\section*{Zero net gyrovector of a localised hopfion}

\subsection*{Premises and conventions}

A magnet has magnetisation $M_s\mathbf m(\mathbf r)$, with constant $M_s$ and $|\mathbf m|=1$. With the gyromagnetic ratio $\gamma>0$, its spin density has magnitude $s=M_s/\gamma$. Coordinates are right-handed and repeated indices are summed. We define the emergent magnetic field $\mathbf b$, normalised to have the dimension of inverse area, and the gyrovector $\mathbf G$ by
\begin{equation}
b_i=\tfrac12\,\epsilon_{ijk}\,\mathbf m\cdot(\partial_j\mathbf m\times\partial_k\mathbf m),
\qquad
\mathbf G=s\int\mathbf b\,d^3r .
\label{eq:def}
\end{equation}
Equivalently, $\mathbf m\cdot(\partial_i\mathbf m\times\partial_j\mathbf m)=\epsilon_{ijk}b_k$. We make two premises.

\begin{enumerate}
\item \emph{Smoothness.} The field $\mathbf m$ is twice continuously differentiable everywhere, so it has no Bloch points.
\item \emph{Localisation.} At large $r$, $\mathbf m\to\mathbf e_z$ and $|\nabla\mathbf m|\le Cr^{-p}$ in all directions, with a constant $C$ and $p>3/2$. Here $|\nabla\mathbf m|^2=\partial_i\mathbf m\cdot\partial_i\mathbf m$.
\end{enumerate}

A hopfion is such a texture with a nonzero Hopf index
\begin{equation}
Q=\frac{1}{16\pi^2}\int\mathbf A\cdot\mathbf b\,d^3r,
\qquad \nabla\times\mathbf A=\mathbf b .
\label{eq:hopf}
\end{equation}

\subsection*{Step 1: the field has no sources}

\paragraph{Predict.} Take the divergence of $\mathbf b$. Which terms cancel by symmetry, and what does $|\mathbf m|=1$ do to the rest?

\paragraph{Answer.} Terms containing $\partial_i\partial_j\mathbf m$ or $\partial_i\partial_k\mathbf m$ cancel, because smoothness makes second derivatives symmetric while $\epsilon_{ijk}$ is antisymmetric. The six remaining terms are equal. Differentiating $|\mathbf m|^2=1$ gives $\mathbf m\cdot\partial_i\mathbf m=0$, so the three first derivatives lie in one plane and their triple product vanishes:
\begin{equation}
\nabla\cdot\mathbf b=3\,\partial_x\mathbf m\cdot(\partial_y\mathbf m\times\partial_z\mathbf m)=0 .
\label{eq:div}
\end{equation}

\subsection*{Step 2: from the volume to its surface}

\paragraph{Predict.} Gauss's theorem integrates a divergence. Can you write the component $b_i$ as one?

\paragraph{Answer.} The product rule gives $\partial_j(x_ib_j)=b_i+x_i\nabla\cdot\mathbf b$, and the last term vanishes by \eqref{eq:div}. For a bounded volume $V$ with piecewise smooth surface and outward normal $\mathbf n$,
\begin{equation}
\int_V b_i\,d^3r=\oint_{\partial V}x_i\,(\mathbf b\cdot\mathbf n)\,dS .
\label{eq:surface}
\end{equation}
The surface values therefore fix the integral, whatever the linking of field lines inside.

\subsection*{Step 3: the surface goes to infinity}

\paragraph{Predict.} Let $V$ be a ball of radius $R$. Count the powers of $R$ in \eqref{eq:surface}. How fast must the gradient decay?

\paragraph{Answer.} We have $|b_z|\le|\partial_x\mathbf m|\,|\partial_y\mathbf m|$ and its cyclic counterparts. Squaring and adding gives $|\mathbf b|\le|\nabla\mathbf m|^2\le C^2r^{-2p}$ at large $r$. Since $2p>3$, the integral defining $\mathbf G$ converges absolutely. On the sphere $|x_i|\le R$ and the area is $4\pi R^2$, so
\begin{equation}
\left|\int_{r<R}b_i\,d^3r\right|\le4\pi C^2R^{3-2p}\longrightarrow0
\qquad(R\to\infty).
\end{equation}
This holds for each component. A smooth, localised texture thus has, for any Hopf index,
\begin{equation}
\boxed{\mathbf G=s\int\mathbf b\,d^3r=\mathbf 0 .}
\label{eq:zero}
\end{equation}

\paragraph{Predict.} Which step changes if Bloch points are admitted?

\paragraph{Answer.} Step 2 acquires inner surfaces. Suppose there are finitely many singular points $\mathbf r_n$, near which $|\nabla\mathbf m|$ is bounded by a constant over $|\mathbf r-\mathbf r_n|$. Let $4\pi N_n$ be the flux of $\mathbf b$ out of a small sphere around $\mathbf r_n$. Cut these spheres out of $V$ and shrink them. The normal $\mathbf n$ points into each sphere, so \eqref{eq:surface} gives
\begin{equation}
\mathbf G=-4\pi s\sum_nN_n\mathbf r_n .
\end{equation}
A pair with $N_n=\pm1$ at separation $d$ has $|\mathbf G|=4\pi sd$, so the smoothness premise cannot be dropped.

\subsection*{Step 4: motion of a rigid texture}

Assume the Landau--Lifshitz--Gilbert equation with spin-transfer torques,
\begin{equation}
(\partial_t+\mathbf u\cdot\nabla)\mathbf m
=\frac1s\,\mathbf m\times\frac{\delta E}{\delta\mathbf m}
+\mathbf m\times(\alpha\,\partial_t+\beta\,\mathbf u\cdot\nabla)\mathbf m .
\label{eq:llg}
\end{equation}
Here $E$ is the energy, $\alpha>0$ the damping, $\beta$ the nonadiabatic coefficient and $\mathbf u$ a uniform spin-drift velocity along the current axis. Assume also rigid motion, $\mathbf m=\mathbf m(\mathbf r-\mathbf X(t))$. With $\mathbf v=\dot{\mathbf X}$, this means $\partial_t\mathbf m=-v_j\partial_j\mathbf m$.

\paragraph{Predict.} Onto which vector should you project \eqref{eq:llg} so that the energy term becomes a force?

\paragraph{Answer.} Take the scalar product with $s\,\mathbf m\times\partial_i\mathbf m$ and integrate. For any vector $\mathbf K$, $(\mathbf m\times\mathbf K)\cdot(\mathbf m\times\partial_i\mathbf m)=\mathbf K\cdot\partial_i\mathbf m$. The energy term therefore becomes the force
\begin{equation}
F_i=\int\frac{\delta E}{\delta\mathbf m}\cdot\partial_i\mathbf m\,d^3r=-\frac{\partial E}{\partial X_i},
\end{equation}
which we take to be finite. By the same identity the last term becomes $-D_{ij}(\alpha v_j-\beta u_j)$, with
\begin{equation}
D_{ij}=s\int\partial_i\mathbf m\cdot\partial_j\mathbf m\,d^3r .
\end{equation}
By \eqref{eq:def} the left side becomes $\epsilon_{ijk}(u_j-v_j)G_k$. Collecting terms gives the Thiele equation,
\begin{equation}
\mathbf G\times(\mathbf v-\mathbf u)+D\,(\alpha\mathbf v-\beta\mathbf u)=\mathbf F .
\label{eq:thiele}
\end{equation}
For $\mathbf G=G\mathbf e_z$, $D=\mathrm{diag}(D_\perp,D_\perp,D_\parallel)$, $\mathbf u=\mathbf 0$ and a force along $x$, its $y$ component gives $v_y/v_x=-G/(\alpha D_\perp)$. This is the skyrmion-type Hall deflection.

\paragraph{Predict.} With $\mathbf G=\mathbf 0$, must the velocity be parallel to the drive?

\paragraph{Answer.} Localisation makes the symmetric tensor $D$ finite. It is also positive definite: if $\mathbf e\cdot D\mathbf e=0$ for a unit vector $\mathbf e$, then $\mathbf m$ is constant along every line parallel to $\mathbf e$ and equals $\mathbf e_z$ everywhere, which a hopfion does not. We may therefore invert $D$:
\begin{equation}
\mathbf v=\frac{\beta}{\alpha}\,\mathbf u+\frac1\alpha\,D^{-1}\mathbf F .
\label{eq:velocity}
\end{equation}
With $\mathbf F=\mathbf 0$ the hopfion moves along the current axis. The mobility $D^{-1}/\alpha$ is symmetric, so it has no antisymmetric Hall part. A force along a principal axis of $D$ gives parallel motion, while other force directions can give oblique motion through unequal drag coefficients.

\subsection*{Step 5: a disc between pinned layers}

Take a disc of thickness $t_d$ and radius $R_d$, with its axis along $z$. Model strong pinning by $\mathbf m=\mathbf e_z$ on both faces.

\paragraph{Predict.} Does this pinning suffice to make $\mathbf G$ vanish?

\paragraph{Answer.} The component $\mathbf b\cdot\mathbf n$ is built from the two tangential derivatives, so both faces drop out of \eqref{eq:surface}. The side wall remains. To evaluate its effect, use cylindrical coordinates $(\rho,\varphi,z)$ and an axially symmetric texture, defined by $\partial_\varphi\mathbf m=\mathbf e_z\times\mathbf m$. Expanding the double cross product gives
\begin{equation}
b_z=\frac1\rho\,\mathbf m\cdot(\partial_\rho\mathbf m\times\partial_\varphi\mathbf m)=-\frac1\rho\,\partial_\rho m_z .
\label{eq:bz}
\end{equation}
If $\mathbf m=\mathbf e_z$ on the axis, the flux through a cross-section is $2\pi[1-m_z(R_d,z)]$, which is positive for a tilted rim. In the disc we therefore add the premise that $\mathbf m=\mathbf e_z$ near the side wall as well. All of the surface integral then vanishes, and \eqref{eq:zero} holds.

\subsection*{Illustration: a model hopfion in an FeGe disc}

Introduce scaled spherical coordinates by
\begin{equation}
\left(\frac xL,\frac yL,\frac zH\right)=\xi\,(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta).
\end{equation}
As an assumed rigid texture, rotate $\mathbf e_z$ about the unit vector on the right through the angle
\begin{equation}
\chi(\xi)=\frac\pi4\,(15\xi-10\xi^3+3\xi^5)\quad(\xi\le1),
\qquad\chi=2\pi\quad(\xi>1).
\end{equation}
With $q=1-\cos\chi$, the result is
\begin{equation}
\mathbf m=q\sin\theta\cos\theta\,\mathbf e_\rho-\sin\chi\sin\theta\,\mathbf e_\varphi+(1-q\sin^2\theta)\,\mathbf e_z .
\label{eq:model}
\end{equation}
The texture is smooth at the centre because $\chi$ is an odd polynomial there. It joins the uniform state with two continuous derivatives because $\chi'=\tfrac{15\pi}{4}(1-\xi^2)^2$ and $\chi''$ vanish at $\xi=1$.

To find its index, write $b_{\mu\nu}=\mathbf m\cdot(\partial_\mu\mathbf m\times\partial_\nu\mathbf m)$ in the coordinates $(\chi,\theta,\varphi)$. Differentiation gives
\begin{equation}
b_{\chi\theta}=-q\sin\theta,\qquad
b_{\theta\varphi}=2q\sin\theta\cos\theta,\qquad
b_{\varphi\chi}=-\sin\chi\sin^2\theta .
\end{equation}
These equal $\partial_\mu A_\nu-\partial_\nu A_\mu$ for $(A_\chi,A_\theta,A_\varphi)=(-\cos\theta,\ \sin\chi\sin\theta,\ q\sin^2\theta)$. The integrand of \eqref{eq:hopf} in these coordinates is $A_\chi b_{\theta\varphi}+A_\theta b_{\varphi\chi}+A_\varphi b_{\chi\theta}=-2q\sin\theta$. Its integral is $-16\pi^2$, so $Q=-1$.

\paragraph{Predict.} Does $\mathbf G$ vanish point by point, or by cancellation?

\paragraph{Answer.} Axial symmetry removes $G_x$ and $G_y$. With $L\,\partial_\rho=\sin\theta\,\partial_\xi+\xi^{-1}\cos\theta\,\partial_\theta$, equation \eqref{eq:bz} gives $L^2\xi^2b_z=\xi\chi'\sin\chi\sin^2\theta+2q\cos^2\theta$. The volume element is $L^2H\xi^2\sin\theta\,d\xi\,d\theta\,d\varphi$, so the region $\xi<\xi_0$ contributes
\begin{equation}
G_z(\xi_0)=\frac{8\pi}{3}sH\int_0^{\xi_0}(\xi\chi'\sin\chi+q)\,d\xi
=\frac{8\pi}{3}sH\,\xi_0\,q(\xi_0).
\label{eq:partial}
\end{equation}
This vanishes at $\xi_0=1$. Define the core by $\xi<\xi_*$, where $\chi(\xi_*)=\pi$. It carries $G_c=16\pi sH\xi_*/3$, and the surrounding shell carries $-G_c$.

Step 3 requires $G_z=0$ for the whole texture, and the plot shows how the partial integral \eqref{eq:partial} reaches this value as the region $\xi<\xi_0$ grows; in units of $sH$, the curve depends on neither $L$ nor $H$. It rises through $G_c$ at the core boundary $\xi_*=$~0.281 and peaks a little further out. Beyond the peak each added layer contributes with the opposite sign, until the cancellation is complete at $\xi_0=1$.

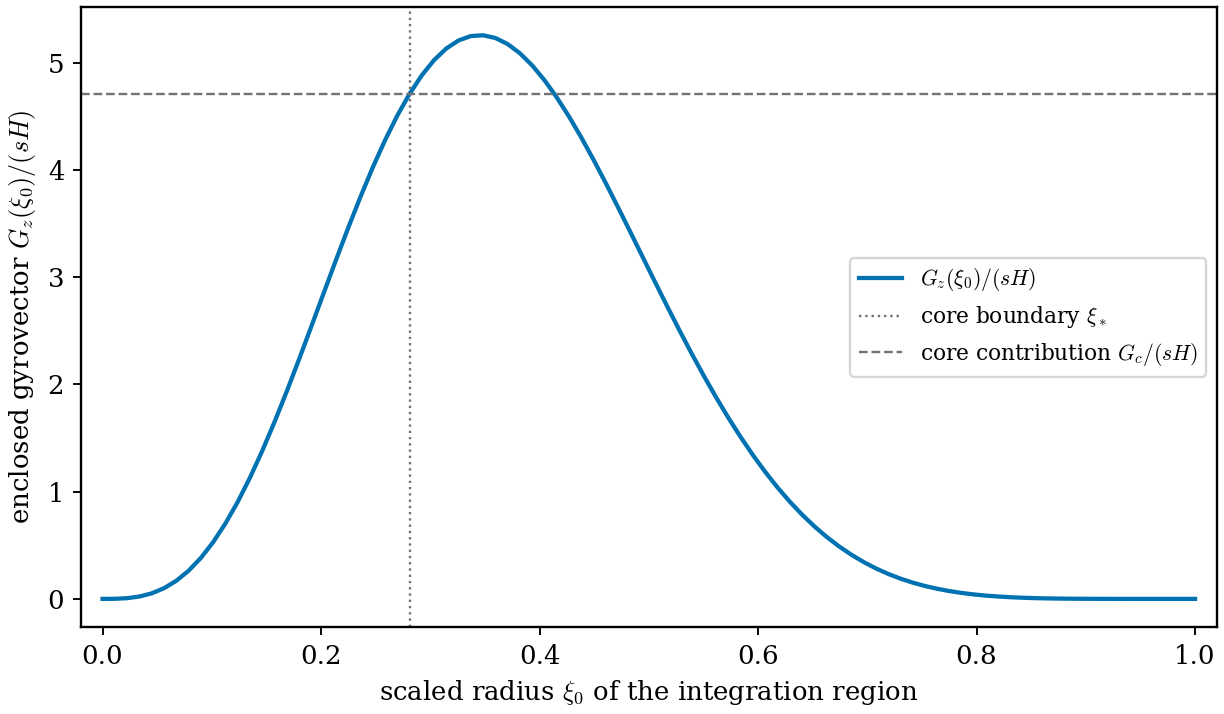

Axial symmetry also gives $D=\mathrm{diag}(D_\perp,D_\perp,D_\parallel)$. Differentiating \eqref{eq:model},
\begin{equation}
L^2\xi^2\left(|\partial_x\mathbf m|^2+|\partial_y\mathbf m|^2\right)
=(\xi\chi'\sin^2\theta+\sin\chi\cos^2\theta)^2+q^2\cos^2\theta+q(2-q\sin^2\theta).
\end{equation}
The angular average of the right side is $\tfrac{4}{15}(2\xi^2\chi'^2+\xi\chi'\sin\chi+9q-2q^2)$. By \eqref{eq:partial} with $\xi_0=1$, the term $\xi\chi'\sin\chi$ may be replaced by $-q$ under the radial integral. Hence
\begin{equation}
D_\perp=\frac{D_{xx}+D_{yy}}{2}=\frac{16\pi}{15}\,sH\int_0^1(\xi^2\chi'^2+4q-q^2)\,d\xi .
\end{equation}

For FeGe we take the compiled lattice constant $a=$~4.6995~\AA{} (Wilhelm 2007). The other parameters are assumed, so the results belong to the model:
\begin{itemize}
\item a disc with $t_d=$~70~nm and $R_d=$~150~nm;
\item a centred hopfion with $L=$~80~nm and $H=$~30~nm, which fits inside it;
\item a moment of 4~$\mu_B$ per cubic cell of volume $a^3$, and $\gamma=g\mu_B/\hbar$ with $g=$~2;
\item damping $\alpha=$~0.1, no current, and a force of 0.1~pN along $x$.
\end{itemize}

These give $M_s=$~357~kA/m, $s/\hbar=$~19.3~nm$^{-3}$ and $\xi_*=$~0.281. The core contributes 0.287~pN\,s/m to $G_z$, and the shell contributes −0.287~pN\,s/m. The drag coefficient is $D_\perp=$~1.40~pN\,s/m, so \eqref{eq:velocity} gives $v_x=F_x/(\alpha D_\perp)=$~0.714~m/s.

At this speed the core and the shell contribute opposite transverse terms to \eqref{eq:thiele}, each of magnitude $G_cv_x=$~0.205~pN. They cancel, and the rigid hopfion moves with $v_y=0$ for displacements below $R_d-L=$~70~nm, over which the side wall stays uniformly magnetised.